# Layer number after m imperfect etch cycles: is it binomial?

**Question.** I am thinning a black phosphorus flake by repeating two steps: oxidise the exposed layer, then remove the oxide. Suppose that at a given spot one cycle takes off the top layer with probability $p$ and otherwise takes off nothing. Is the number of layers removed after $m$ cycles binomial, with mean $mp$ and variance $mp(1-p)$? What changes once the flake is used up in some places? My flake starts with 12 layers everywhere and I want 4 left. How many cycles give the largest expected share of area with that layer number?

---

**Answer.** With the premises below, the number removed is binomial as long as $m\le N$, where $N$ is the initial number of layers. For $m>N$ the outcomes with film left keep their binomial probabilities, and all the remaining probability collects at "$N$ layers removed". To remove a target number $k<N$ of layers, with $0<p<1$, the best number of cycles is $k/p$ rounded down. Here is the derivation.

## 1. Premises and notation

Divide the surface into equal sites, each a column of layers. A site is treated as a unit: its exposed layer is either removed as a whole in a cycle or left as a whole.

1. Every site starts with $N$ layers.
2. One cycle removes at most one layer from a site.
3. While a site still has a layer, the next cycle removes its exposed layer with probability $p$, whatever happened at that site in earlier cycles.
4. The value of $p$ is the same for all sites, all layers and all cycles.

Premise 3 is the independence assumption. For the two-step cycle it requires that a failed cycle leaves no memory. If a failed cycle left a half-oxidised layer that was easier to remove next time, the probability would depend on history and premise 3 would be violated.

Write $q=1-p$. Let $R_m$ be the number of layers removed from one site after $m$ cycles, so that $N-R_m$ layers are left. The symbols $\mathrm E$ and $\operatorname{Var}$ denote mean and variance, and $0^0=1$.

## 2. Separating the trials from the finite film

A site with no layers left cannot lose another one. To keep this boundary apart from the counting, let the trials continue formally after the film is gone. Define $X_j=1$ if trial $j$ succeeds and $X_j=0$ if it fails. While film remains, trial $j$ is the real etch cycle $j$. Afterwards it is an imagined independent trial with the same $p$, and it has no effect on the site. Let

$$K_m=X_1+X_2+\dots+X_m .$$

Each success removes one layer until $N$ have gone, and later successes remove nothing. Hence

$$R_m=\min(K_m,N). \tag{1}$$

The problem splits into two parts: find the distribution of $K_m$, then apply the cap at $N$.

## 3. The binomial distribution

Take a particular sequence of outcomes $x_1,\dots,x_m$ containing $k$ ones and $m-k$ zeros. By the chain rule of probability, its probability is the product of the conditional probabilities of its successive outcomes. By premises 3 and 4, and by construction for the imagined trials, each factor is $p$ for a one and $q$ for a zero, regardless of the earlier outcomes. The sequence therefore has probability

$$p^k q^{m-k}.$$

This does not depend on the order of the ones and zeros. The positions of the $k$ ones can be chosen in $\binom mk$ ways, and different sequences are mutually exclusive events. Adding their probabilities gives

$$B_m(k)\equiv P(K_m=k)=\binom mk p^k q^{m-k},\qquad k=0,1,\dots,m. \tag{2}$$

The binomial theorem confirms the normalisation: $\sum_k B_m(k)=(q+p)^m=1$.

The same result follows cycle by cycle. To have $k$ successes after $m+1$ trials, a site either had $k$ already and failed, or had $k-1$ and succeeded:

$$B_{m+1}(k)=q\,B_m(k)+p\,B_m(k-1).$$

Inserting (2) on the right gives

$$\left[\binom mk+\binom m{k-1}\right]p^kq^{m+1-k}=\binom{m+1}k p^kq^{m+1-k},$$

by Pascal's rule. This is (2) with $m$ replaced by $m+1$.

## 4. Mean and variance

Use the generating function

$$G(s)=\mathrm E\!\left[s^{K_m}\right]=\sum_{k=0}^m\binom mk(ps)^kq^{m-k}=(q+ps)^m .$$

Differentiating the defining sum once and setting $s=1$ gives $\mathrm E[K_m]$. Differentiating it twice gives $\mathrm E[K_m(K_m-1)]$. From the closed form,

$$G'(1)=mp,\qquad G''(1)=m(m-1)p^2 ,$$

because $q+p=1$. Therefore

$$\mathrm E[K_m]=mp,$$

$$\begin{aligned}
\operatorname{Var}(K_m)&=G''(1)+G'(1)-[G'(1)]^2\\
&=m(m-1)p^2+mp-m^2p^2\\
&=mp(1-p). 
\end{aligned}\tag{3}$$

The standard deviation is $\sqrt{mp(1-p)}$. At fixed $p$ between 0 and 1 it grows as $\sqrt m$, while the mean grows as $m$. If $p=1$ the variance vanishes, since every trial succeeds.

## 5. What the finite film changes

**Case $m\le N$.** At most $m$ successes can occur, so $K_m\le N$ and (1) gives $R_m=K_m$. The number removed has the distribution (2), with the mean and variance in (3). This includes $m=N$, when some sites may have just lost their last layer.

**Case $m>N$.** Equation (1) now gives

$$P(R_m=k)=B_m(k)\quad(k<N),\qquad P(R_m=N)=\sum_{k=N}^{m}B_m(k). \tag{4}$$

The second expression is the probability that the site is bare. The mean follows from the increments of $R_m$. Cycle $t+1$ removes a layer if film remains, meaning $K_t<N$, and if trial $t+1$ succeeds. The two conditions are independent, so the mean increment is $p\,P(K_t<N)$. Summing from $t=0$ gives

$$\mathrm E[R_m]=p\sum_{t=0}^{m-1}P(K_t<N)
=p\left[N+\sum_{t=N}^{m-1}P(K_t<N)\right]. \tag{5}$$

The first $N$ terms equal 1 because fewer than $N$ trials cannot produce $N$ successes. For $p>0$ each later term is less than 1, since $P(K_t\ge N)\ge p^t>0$ for $t\ge N$. The mean removed is then less than $mp$.

The variance cannot exceed $mp(1-p)$ either. Let $K'$ be an independent copy of $K_m$. For any function $f$ of $K_m$,

$$\operatorname{Var}f(K_m)=\tfrac12\,\mathrm E\!\left[(f(K_m)-f(K'))^2\right].$$

Capping two numbers at $N$ cannot increase their separation, so choosing $f(K)=\min(K,N)$ gives $\operatorname{Var}(R_m)\le\operatorname{Var}(K_m)$.

There is a trap in the phrase "until the film is exhausted". Suppose $m>N$ and you count the sites that still have film, ignoring the bare ones. Their distribution is $B_m(k)/P(K_m<N)$ for $k<N$. That is a binomial cut off at $N-1$ and renormalised, and its mean is not $mp$ when $0<p<1$: removing the upper outcomes lowers the mean.

## 6. From one site to a map of the flake

Let $A_k$ be the fraction of $M$ equal sites from which $k$ layers have been removed. It is the average of $M$ indicators, each equal to 1 with probability $P(R_m=k)$. By linearity of the mean,

$$\mathrm E[A_k]=P(R_m=k).$$

This step does not need independence between sites. If the sites are also independent of one another, the variances of the indicators add, and

$$\operatorname{Var}(A_k)=\frac{P(R_m=k)\,[1-P(R_m=k)]}{M}.$$

This tends to zero as $M$ grows. The area fractions of a map with many independent sites therefore converge in probability to the single-site distribution.

For $m\le N$ and $p>0$, the distribution supplies two routes to $p$:

$$p=\frac{\mathrm E[R_m]}m,\qquad p=1-\frac{\operatorname{Var}(R_m)}{\mathrm E[R_m]}. \tag{6}$$

Because the initial layer number is uniform, the variance of the layers left equals the variance of the layers removed. If the two routes disagree for the true mean and variance, at least one premise is false. Two changes of premise show how.

**Sites with different $p$.** Let each site keep its own $p$ through all cycles, and let $p$ have mean $\bar p$ and variance $v$ across sites. For a given $p$ the variance is $mp(1-p)$ and the mean is $mp$. The law of total variance gives, for $m\le N$,

$$\begin{aligned}
\operatorname{Var}(R_m)&=\mathrm E[mp(1-p)]+\operatorname{Var}(mp)\\
&=m(\bar p-\bar p^2-v)+m^2v\\
&=m\bar p(1-\bar p)+m(m-1)v .
\end{aligned}$$

The mean is still $m\bar p$, but the variance gains a term proportional to $m(m-1)$. That term vanishes for a single cycle, so the variance after one cycle cannot reveal the differences between sites.

**Cycles that sometimes take two layers.** Let a cycle remove one layer with probability $r_1$, two with probability $r_2$ and none otherwise, independently in each cycle, with $2m\le N$ so that the film cannot limit the count. The mean per cycle is $\mu=r_1+2r_2$ and the mean square is $r_1+4r_2=\mu+2r_2$. Variances of independent cycles add, giving

$$\operatorname{Var}(R_m)=m\left[\mu(1-\mu)+2r_2\right].$$

At the same mean, double removal adds $2mr_2$ to the variance. This is where the premise "never more than one layer" enters the result.

## 7. How many cycles to run

Return to premises 1–4 with $0<p<1$, and let the target be $k$ removed layers with $1\le k<N$. By (4), the expected area fraction at the target is $B_m(k)$ for every $m\ge k$, even when $m$ exceeds $N$. Compare successive cycle numbers:

$$\frac{B_{m+1}(k)}{B_m(k)}=\frac{\binom{m+1}k}{\binom mk}\,q=\frac{(m+1)(1-p)}{m+1-k}.$$

The ratio exceeds 1 when $(m+1)(1-p)>m+1-k$, which is the same as $m+1<k/p$. One more cycle therefore raises the target fraction as long as the new cycle number is below $k/p$, and lowers it once the new number is above $k/p$. The maximum lies at

$$m^*=\left\lfloor\frac kp\right\rfloor , \tag{7}$$

where the brackets mean rounding down. If $k/p$ is an integer, the ratio equals 1 at the last step and $m^*-1$ cycles give the same fraction.

## 8. Numbers for your flake

Take a model flake of black phosphorus with $N=$ 12 layers, an assumed removal probability $p=$ 0.85 and an assumed layer spacing of 0.5 nm. The results belong to this model. Leaving 4 layers means removing $k=$ 8.

The ratio $k/p$ is 9.41, so (7) gives 9 cycles. This is less than $N$, so no site can be bare and the binomial result applies in full. The mean number removed is $mp=$ 7.65, with variance 1.15 and standard deviation 1.07 layers. The mean thickness left is 2.17 nm, and its standard deviation from site to site is 0.536 nm.

Equation (2) gives these expected area fractions:

| Layers left | Layers removed | Expected area fraction |
|---|---|---|
| 3 | 9 | 0.232 |
| 4 | 8 | 0.368 |
| 5 | 7 | 0.260 |
| 6 | 6 | 0.107 |
| 7 or more | 5 or fewer | 0.0339 |

The target fraction is 0.368. Stopping one cycle earlier would give 0.272, and running one cycle more would give 0.276, so both neighbours are worse.

The removal probability $p$ is varied in the plot below, which shows the expected area fraction with 4 layers left for four cycle numbers, with $N=$ 12 held fixed. The curve for 9 cycles is the highest between $p=$ 0.800 and $p=$ 0.889, a range that includes the assumed 0.85. At a lower $p$ more cycles are best, and at a higher $p$ fewer.

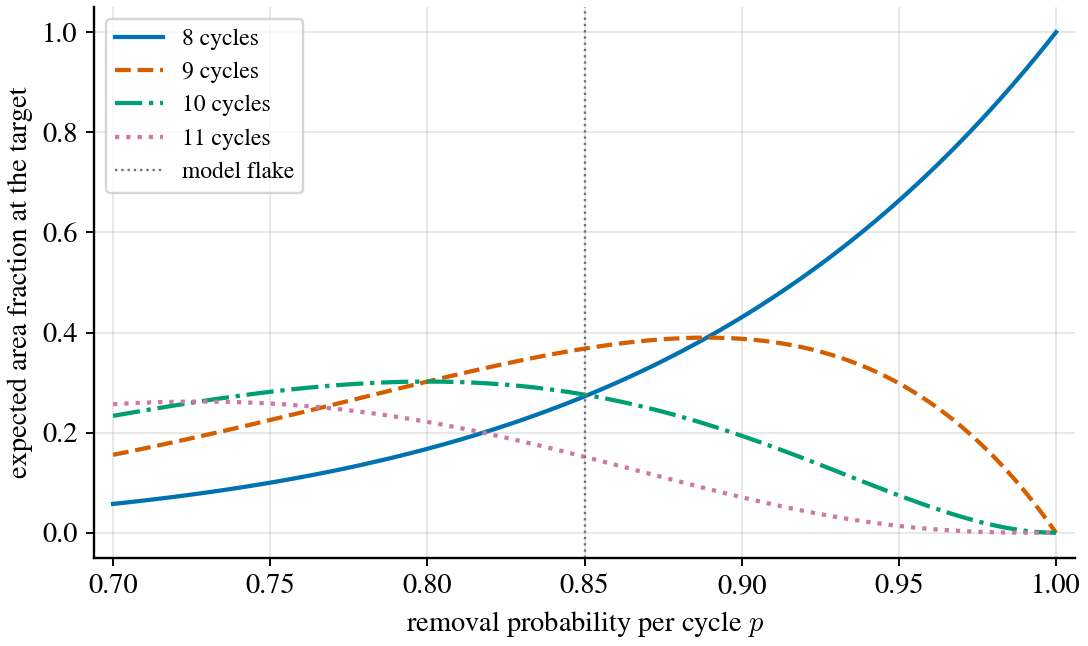

Now suppose the same flake is left in the process for 16 cycles. The product $mp$ is 13.6, which is more layers than the flake has. Equation (5) gives the actual mean removed, 11.9 layers, and (4) gives an expected bare fraction of 0.921. The variance of the number removed is 0.175, compared with 2.04 from $mp(1-p)$. For your target, the model's answer is to stop after 9 cycles.